# Defocus and channel leakage from a phase-detection scan

A phase-detection pixel sorts light into two channels according to the side of the lens pupil it comes from. Out of focus, the two channels record displaced images of the same feature. The separation of their centroids is the disparity $s$.

The readings below are made for the exercise and rounded as data are. They belong to a model phone camera at f/1.8. With lens and object fixed, the sensor is moved a distance $z$ from its starting position, counted positive away from the lens.

| $z$ (µm) | -20 | -10 | 0 | 10 | 20 |
|---|---|---|---|---|---|
| $s$ (µm) | -1.92 | 0.05 | 1.84 | 3.81 | 5.63 |

Each disparity has an independent error of zero mean and standard deviation $\sigma$ = 0.05 µm, rounding included. The positions are taken as free of error. The unknowns are the defocus $\Delta_0$ at the starting position and the fraction $\varepsilon$ of the light that is counted in the wrong channel.

**On the meaning of defocus and f-number.** We use geometrical optics in air and an on-axis point imaged without aberration. The defocus $\Delta$ is the distance from the image point to the sensor, positive when the sensor lies behind the image point, so $\Delta=\Delta_0+z$. The circular exit pupil has diameter $D$ and lies a distance $L$ before the image point, and we define $N=L/D$. "Uniform" means that equal pupil areas send equal power.

The ray slopes $(u,v)=(dx/dz,\,dy/dz)$ then fill a disc of radius $a=1/(2N)$ uniformly. A ray meets the sensor at $(x,y)=(u\Delta,\,v\Delta)$, so the blur is a disc of diameter $|\Delta|/N$.

**On the origin of $4/(3\pi)$.** Let the $+$ channel take the rays with $u>0$ and the $-$ channel those with $u<0$, and set $s=\bar x_+-\bar x_-$. With $\langle\cdot\rangle$ the average over the whole disc, the mean slope in the $+$ half is

$$\langle|u|\rangle=\frac{2}{\pi a^2}\int_{-\pi/2}^{\pi/2}\!\int_0^a \rho\cos\varphi\;\rho\,d\rho\,d\varphi=\frac{4a}{3\pi}.$$

The other half has the opposite mean slope. The centroids lie at $\pm4a\Delta/(3\pi)$, and therefore

$$s=k_0\Delta,\qquad k_0=\frac{4}{3\pi N}.$$

At f/1.8, $k_0$ = 0.2358. The disparity changes sign with $\Delta$, so it gives the direction of the focus error as well as its size.

**On replacing the point by a feature.** Take an isolated feature at one object distance, with the same blur across it, and treat the recorded profiles as continuous functions of $x$. Each profile is the convolution of the sharp image, the pixel aperture and the blur of that channel. Centroids add under convolution. The sharp image and the aperture, taken as common to both channels, thus cancel from $s$.

**On imperfect halves.** Let a ray give the fractions $w_\pm=\tfrac12[1\pm g(u)]$ of its power to the two channels, with $g$ odd and $|g|\le1$. Since $\langle w_\pm\rangle=\tfrac12$ and $\langle u\rangle=0$,

$$\bar x_\pm=\Delta\,\frac{\langle u\,w_\pm\rangle}{\langle w_\pm\rangle}=\pm\Delta\,\langle ug\rangle .$$

Hence

$$s=k\,(\Delta_0+z),\qquad k=\eta k_0,\qquad \eta=\frac{\langle ug\rangle}{\langle|u|\rangle}.$$

Because $ug\le|u|$, we have $\eta\le1$: ideal halves give the largest slope in this family. In the leakage model, a fraction $\varepsilon$ of each half is counted in the other channel at the same image position. Then $g=(1-2\varepsilon)\operatorname{sgn}u$ and $\eta=1-2\varepsilon$.

**On the inversion.** One reading fixes the product $\eta\Delta$ and cannot separate its factors. A scan separates them, because it gives both the slope and the intercept of the line $s=b+kz$, where $b=k\Delta_0$. The $n=5$ positions satisfy $\sum z_i=0$. With $S=\sum z_i^2$ = 1000 µm², minimising $\sum(s_i-b-kz_i)^2$ gives

$$b=\frac1n\sum s_i,\qquad k=\frac1S\sum z_is_i .$$

The data yield $b$ = 1.882 µm and $k$ = 0.1886. The model parameters follow as

$$\Delta_0=\frac bk,\qquad \varepsilon=\frac12\left(1-\frac{k}{k_0}\right),$$

which gives $\Delta_0$ = 9.98 µm, $\eta$ = 0.800 and $\varepsilon$ = 0.100. The sum of squared residuals divided by $\sigma^2$ is $\chi^2$ = 3.2, against an expectation of $n-2=3$ under the model.

Converting the intercept with the ideal coefficient would give $b/k_0=\eta\Delta_0$ = 7.98 µm. A focus correction of that size would leave 2.00 µm of defocus.

**On how the reading errors carry through.** Both $b$ and $k$ are linear in the readings, so

$$\sigma_b^2=\frac{\sigma^2}{n},\qquad \sigma_k^2=\frac{\sigma^2}{S},\qquad \operatorname{cov}(b,k)=\frac{\sigma^2}{nS}\sum z_i=0 .$$

Here $\sigma_b$ = 0.022 µm and $\sigma_k$ = 0.0016. To first order in $\sigma_k/k$, which is 0.84 %, the parameter errors are

$$\delta\Delta_0=\frac{\delta b-\Delta_0\,\delta k}{k},\qquad \delta\varepsilon=-\frac{\delta k}{2k_0}.$$

Squaring and averaging gives

$$\sigma_{\Delta_0}=\frac{\sigma}{k}\sqrt{\frac1n+\frac{\Delta_0^2}{S}},\qquad \sigma_\varepsilon=\frac{\sigma}{2k_0\sqrt S}.$$

The result is **$\Delta_0$ = (9.98 ± 0.15) µm and $\varepsilon$ = 0.100 ± 0.003**, with one standard deviation quoted.

The two errors share the term $\delta k$, so $\operatorname{cov}(\Delta_0,\varepsilon)=\Delta_0\sigma_k^2/(2kk_0)$. Their correlation coefficient is

$$r=\frac{\Delta_0}{\sqrt{\Delta_0^2+S/n}},$$

here 0.58. A slope that comes out too low raises both the inferred defocus and the inferred leakage. Centring the same scan on the focus would remove the correlation and lower $\sigma_{\Delta_0}$ to $\sigma/(k\sqrt n)$ = 0.12 µm.

**On errors that the residuals cannot reveal.** A common offset $s_0$ in all readings changes $b$ and leaves $k$ and the residuals as they were. It shifts $\Delta_0$ by $s_0/k$ and does not affect $\varepsilon$. An assumed offset of 0.05 µm gives a shift of 0.27 µm.

A common scale error in the disparities does the reverse. It multiplies $b$ and $k$ alike, so it cancels from $\Delta_0$ and passes into $\eta$. A wrong f-number also leaves $\Delta_0$ unchanged, and since $\eta=3\pi Nk/4$, it changes the leakage by $\delta\varepsilon=-\tfrac12\eta\,\delta N/N$.

**On the pupil convention.** Suppose instead that $N$ is defined through the marginal ray angle by $\sin\theta_{\max}=1/(2N)=a$, and that the power is uniform over the disc of direction cosines. A ray at radius $\rho=\sin\theta$ in that disc has $u=\rho\cos\varphi/\sqrt{1-\rho^2}$. The ideal coefficient $2\langle|u|\rangle$ becomes

$$k_0'=\frac{8}{\pi a^2}\int_0^a\frac{\rho^2\,d\rho}{\sqrt{1-\rho^2}}=\frac{4}{\pi a^2}\left(\arcsin a-a\sqrt{1-a^2}\right).$$

The ratio $k_0'/k_0$ tends to 1 as $a\to0$ and equals 1.024 at f/1.8. The same data then give $\varepsilon$ = 0.109, a change of 2.8 standard deviations. The leakage must therefore be quoted together with its pupil model. The defocus $b/k$ is the same under both conventions.

**On what the slope leaves undetermined.** The scan depends on $g$ through the single number $\eta$. Return to the uniform disc of slopes and take a second model, in which the wrongly counted fraction depends on the ray slope: rays with $|u|<u_0$ are shared equally ($g=0$) and all others are sorted correctly. For $u_0<a$,

$$\langle ug\rangle=\frac{4}{\pi a^2}\int_{u_0}^a u\sqrt{a^2-u^2}\,du,\qquad \eta=\left(1-\frac{u_0^2}{a^2}\right)^{3/2}.$$

With $u_0=a\sqrt{1-\eta^{2/3}}$ = 0.103, this model fits the table as well as the leakage model does.

The two differ in their dependence on aperture: the leakage model keeps $\eta$ fixed, whereas the shared band takes up more of a smaller pupil. At f/3.6, the leakage model predicts $k$ = 0.094 and the band model $k$ = 0.035. The gap is 37 times the slope error $\sigma_k$ of a scan with the same positions and the same $\sigma$, so a second scan at that aperture distinguishes the two models.

The comparison of the two models extends to other apertures in the plot of $k$ against $N$, with $\varepsilon$ = 0.100 held fixed in the leakage model and $u_0$ = 0.103 in the band model. The two curves cross at f/1.8, where both were fitted to the scan. The leakage curve stays at the fraction 0.800 of the ideal slope $k_0$, while the band curve falls faster and reaches zero at $N=1/(2u_0)$ = 4.8, where the shared band covers the whole pupil.

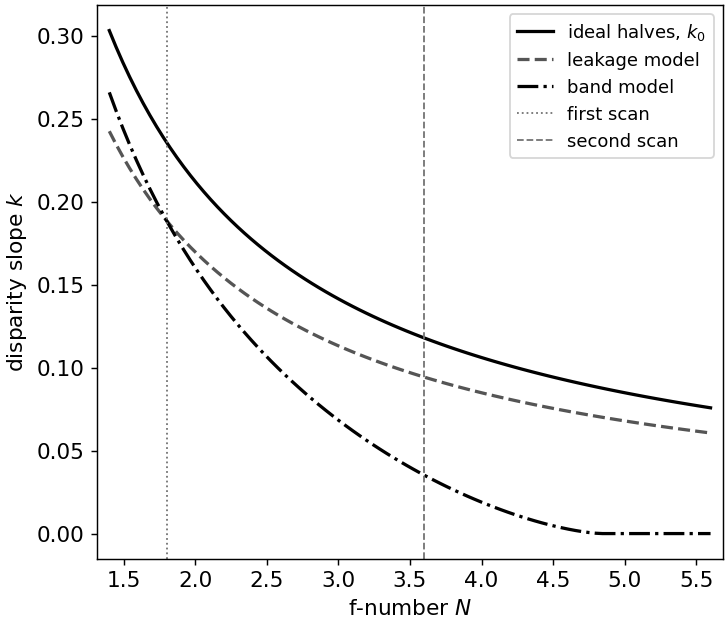

